## Appendix: Adiabatic and isothermal elastic tensors of an anisotropic crystal

### 1. Premises and conventions

A homogeneous crystal of fixed composition is deformed uniformly and reversibly, and mechanical work is the only work done on it. The reference state is stress-free and has absolute temperature $T$. All derivatives are evaluated at this state, and all extensive quantities are taken per unit volume of it.

The symmetric tensor $\varepsilon_{ij}$ is the Lagrangian strain measured from the reference state, and $\sigma_{ij}$ is its conjugate stress, positive in tension. Repeated indices are summed over the three Cartesian directions. Potentials are written symmetrically in $\varepsilon_{ij}$ and $\varepsilon_{ji}$, and the nine components are then differentiated as if independent; the same convention applies to $\sigma_{ij}$.

With $u$ the internal energy density and $\eta$ the entropy density, the first and second laws give

$$du = T\,d\eta + \sigma_{ij}\,d\varepsilon_{ij}.$$

The coefficients to be related are

$$c^T_{ijkl}=\left(\frac{\partial\sigma_{ij}}{\partial\varepsilon_{kl}}\right)_T,\qquad
c^S_{ijkl}=\left(\frac{\partial\sigma_{ij}}{\partial\varepsilon_{kl}}\right)_\eta,\qquad
\alpha_{ij}=\left(\frac{\partial\varepsilon_{ij}}{\partial T}\right)_\sigma,$$

$$\lambda_{ij}=-\left(\frac{\partial\sigma_{ij}}{\partial T}\right)_\varepsilon,\qquad
C_\varepsilon=T\left(\frac{\partial\eta}{\partial T}\right)_\varepsilon,\qquad
C_\sigma=T\left(\frac{\partial\eta}{\partial T}\right)_\sigma .$$

The superscript $S$ denotes constant entropy. The compliances $s^T_{ijkl}$ and $s^S_{ijkl}$ are the inverses of $c^T_{ijkl}$ and $c^S_{ijkl}$ on symmetric tensors:

$$c_{ijkl}\,s_{klmn}=I_{ijmn}=\tfrac12(\delta_{im}\delta_{jn}+\delta_{in}\delta_{jm}).$$

Two further premises are used. The potentials are twice continuously differentiable, and the reference state is stable in the sense that $C_\varepsilon>0$ and $e_{ij}c^T_{ijkl}e_{kl}>0$ for every nonzero symmetric $e_{ij}$. The second condition ensures that $s^T$ exists.

### 2. Maxwell relations and the thermal stress tensor

The Legendre transforms $f=u-T\eta$ and $g=f-\sigma_{ij}\varepsilon_{ij}$ have the differentials

$$df=-\eta\,dT+\sigma_{ij}\,d\varepsilon_{ij},\qquad dg=-\eta\,dT-\varepsilon_{ij}\,d\sigma_{ij}.$$

Equality of the mixed second derivatives of $f$, and likewise of $g$, gives

$$\left(\frac{\partial\eta}{\partial\varepsilon_{ij}}\right)_T=-\left(\frac{\partial\sigma_{ij}}{\partial T}\right)_\varepsilon=\lambda_{ij},\qquad
\left(\frac{\partial\eta}{\partial\sigma_{ij}}\right)_T=\left(\frac{\partial\varepsilon_{ij}}{\partial T}\right)_\sigma=\alpha_{ij}.$$

Since $c^T_{ijkl}=\partial^2f/\partial\varepsilon_{ij}\partial\varepsilon_{kl}$, it also follows that $c^T_{ijkl}=c^T_{klij}$.

In the variables $(T,\varepsilon)$ the stress and entropy therefore change by

$$d\sigma_{ij}=c^T_{ijkl}\,d\varepsilon_{kl}-\lambda_{ij}\,dT, \tag{1}$$

$$d\eta=\lambda_{kl}\,d\varepsilon_{kl}+\frac{C_\varepsilon}{T}\,dT. \tag{2}$$

Under constant stress $d\sigma_{ij}=0$ and $d\varepsilon_{kl}=\alpha_{kl}\,dT$. Equation (1) then yields

$$\lambda_{ij}=c^T_{ijkl}\,\alpha_{kl}. \tag{3}$$

### 3. Difference of the heat capacities

Inserting $d\varepsilon_{kl}=\alpha_{kl}\,dT$ into (2) gives the entropy change at constant stress. Multiplication by $T/dT$ turns the left side into $C_\sigma$, so that, with (3),

$$C_\sigma-C_\varepsilon=T\lambda_{kl}\alpha_{kl}=T\,\alpha_{ij}\,c^T_{ijkl}\,\alpha_{kl}. \tag{4}$$

The right side is a nonnegative quadratic form, hence $C_\sigma\ge C_\varepsilon>0$.

### 4. Difference of the stiffnesses

For a reversible adiabatic deformation $d\eta=0$, and (2) fixes the temperature change:

$$dT=-\frac{T}{C_\varepsilon}\,\lambda_{kl}\,d\varepsilon_{kl}. \tag{5}$$

Substitution into (1) gives

$$d\sigma_{ij}=\left(c^T_{ijkl}+\frac{T\lambda_{ij}\lambda_{kl}}{C_\varepsilon}\right)d\varepsilon_{kl}.$$

The bracket is by definition the adiabatic stiffness, so

$$c^S_{ijkl}-c^T_{ijkl}=\frac{T\,\lambda_{ij}\lambda_{kl}}{C_\varepsilon}. \tag{6}$$

Contracting (6) with a strain $e_{ij}$ on both sides gives

$$e_{ij}\left(c^S_{ijkl}-c^T_{ijkl}\right)e_{kl}=\frac{T(\lambda_{ij}e_{ij})^2}{C_\varepsilon}\ge0. \tag{7}$$

The adiabatic crystal is thus at least as stiff as the isothermal one for every strain. The two stiffnesses agree for strains with $\lambda_{ij}e_{ij}=0$, which by (5) are those that leave the temperature unchanged to first order.

### 5. Difference of the compliances

In the variables $(T,\sigma)$ the second Maxwell relation gives

$$d\varepsilon_{ij}=s^T_{ijkl}\,d\sigma_{kl}+\alpha_{ij}\,dT,\qquad
d\eta=\alpha_{kl}\,d\sigma_{kl}+\frac{C_\sigma}{T}\,dT.$$

Setting $d\eta=0$ gives $dT=-(T/C_\sigma)\,\alpha_{kl}\,d\sigma_{kl}$. Insertion into the strain differential yields

$$s^T_{ijkl}-s^S_{ijkl}=\frac{T\,\alpha_{ij}\alpha_{kl}}{C_\sigma}. \tag{8}$$

Equations (6) and (8) must describe inverse tensors. Their product can be evaluated with $\lambda_{kl}s^T_{klmn}=\alpha_{mn}$, which follows from (3) and the symmetry of $c^T$:

$$c^S_{ijkl}s^S_{klmn}=I_{ijmn}+T\lambda_{ij}\alpha_{mn}\left[\frac1{C_\varepsilon}-\frac1{C_\sigma}-\frac{T\lambda_{kl}\alpha_{kl}}{C_\varepsilon C_\sigma}\right].$$

By (4), the last term in the bracket equals $-(C_\sigma-C_\varepsilon)/(C_\varepsilon C_\sigma)$. The bracket therefore vanishes, as required.

### 6. Grüneisen tensor

The thermodynamic Grüneisen tensor is defined by the relative temperature change under adiabatic strain, and (5) gives

$$\gamma_{ij}=-\frac1T\left(\frac{\partial T}{\partial\varepsilon_{ij}}\right)_\eta=\frac{\lambda_{ij}}{C_\varepsilon}. \tag{9}$$

It can also be expressed through adiabatic stiffnesses. Contracting (6) with $\alpha_{kl}$ and using (3) and (4),

$$c^S_{ijkl}\alpha_{kl}=\lambda_{ij}\left(1+\frac{T\lambda_{kl}\alpha_{kl}}{C_\varepsilon}\right)=\lambda_{ij}\frac{C_\sigma}{C_\varepsilon},
\qquad\text{so}\qquad
\gamma_{ij}=\frac{c^S_{ijkl}\alpha_{kl}}{C_\sigma}. \tag{10}$$

Replacing $\lambda_{ij}$ by $C_\varepsilon\gamma_{ij}$ in (4) and (6) gives

$$C_\varepsilon=\frac{C_\sigma}{1+T\gamma_{ij}\alpha_{ij}},\qquad
c^S_{ijkl}-c^T_{ijkl}=T\,C_\varepsilon\,\gamma_{ij}\gamma_{kl}. \tag{11}$$

Equations (10) and (11) yield the isothermal tensor from $c^S$, $\alpha$, $C_\sigma$ and $T$ without iteration.

### 7. Cubic crystals

Let the coordinate axes lie along the cube axes. The twofold rotations about these axes remove the off-diagonal components of $\alpha_{ij}$, and the threefold rotation about $[111]$ makes the diagonal ones equal. Hence $\alpha_{ij}=\alpha\,\delta_{ij}$.

In Voigt notation $C_{11}=c_{1111}$, $C_{12}=c_{1122}$ and $C_{44}=c_{2323}$. A uniform dilation $\varepsilon_{ij}=e\,\delta_{ij}$ produces the stress $(C_{11}+2C_{12})\,e\,\delta_{ij}$ and, to first order, a relative volume change of three times $e$. The bulk modulus is therefore $K=(C_{11}+2C_{12})/3$, and (3) and (10) become

$$\lambda_{ij}=3\alpha K^T\,\delta_{ij},\qquad \gamma_{ij}=\gamma\,\delta_{ij},\qquad
\gamma=\frac{3\alpha K^T}{C_\varepsilon}=\frac{3\alpha K^S}{C_\sigma}. \tag{12}$$

The stiffness difference is $\Delta\,\delta_{ij}\delta_{kl}$ with

$$\Delta=\frac{9(K^T)^2\alpha^2T}{C_\varepsilon}=T\,C_\varepsilon\,\gamma^2,\qquad
C_\varepsilon=\frac{C_\sigma}{1+3\alpha\gamma T}. \tag{13}$$

Reading off the components,

$$C_{11}^S-C_{11}^T=C_{12}^S-C_{12}^T=K^S-K^T=\Delta,$$

$$C_{44}^S=C_{44}^T,\qquad C_{11}^S-C_{12}^S=C_{11}^T-C_{12}^T.$$

The last two equalities express (7) for traceless strains. A shear $\varepsilon_{23}=\varepsilon_{32}$ probes $C_{44}$, and the strain $\varepsilon_{11}=-\varepsilon_{22}$ probes $C_{11}-C_{12}$. Both have $\lambda_{ij}e_{ij}=3\alpha K^T\,e_{ii}=0$, so neither modulus is corrected.

### 8. Numerical illustration: cubic copper

The model crystal has the compiled room-temperature stiffnesses of fcc copper listed by Blaschke, $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. They are assumed here to be adiabatic and to hold at $T=$ 293 K. The linear expansion coefficient at that temperature is 16.5 ppm/K (Kaye and Laby Online, NPL). The heat capacity at constant stress is an assumed parameter, $C_\sigma=$ 3.4 J/(K cm³).

The adiabatic bulk modulus is $K^S=$ 136.9 GPa, and (12) gives $\gamma=$ 1.99. From (13), $C_\varepsilon=$ 3.30 J/(K cm³) and $\Delta=$ 3.85 GPa. Subtracting $\Delta$ from $C_{11}$, $C_{12}$ and $K$ gives the isothermal values:

| Modulus | Adiabatic (GPa) | Isothermal (GPa) |
|---|---:|---:|
| $C_{11}$ | 168.3 | 164.5 |
| $C_{12}$ | 121.2 | 117.4 |
| $K$ | 136.9 | 133.1 |
| $C_{44}$ | 75.7 | 75.7 |
| $C_{11}-C_{12}$ | 47.1 | 47.1 |

In this model the adiabatic bulk modulus exceeds the isothermal one by 2.9 percent, while the two shear combinations are the same under both conditions.

The plot below shows the difference (7) relative to the isothermal form $e_{ij}c^T_{ijkl}e_{kl}$ for strains along the cube axes with $e_{22}=e_{33}=r\,e_{11}$, at $T=$ 293 K and with the copper parameters above held fixed. The excess vanishes for the traceless strain at $r=-1/2$ and is largest for uniform dilation at $r=1$, where it equals the relative correction to $K$. Uniaxial strain, $r=0$, probes $C_{11}$ and gives 2.3 percent.

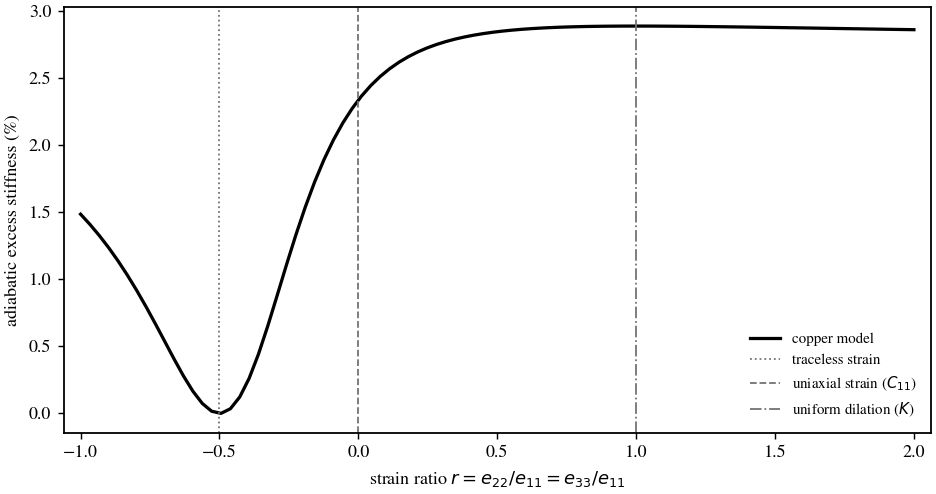

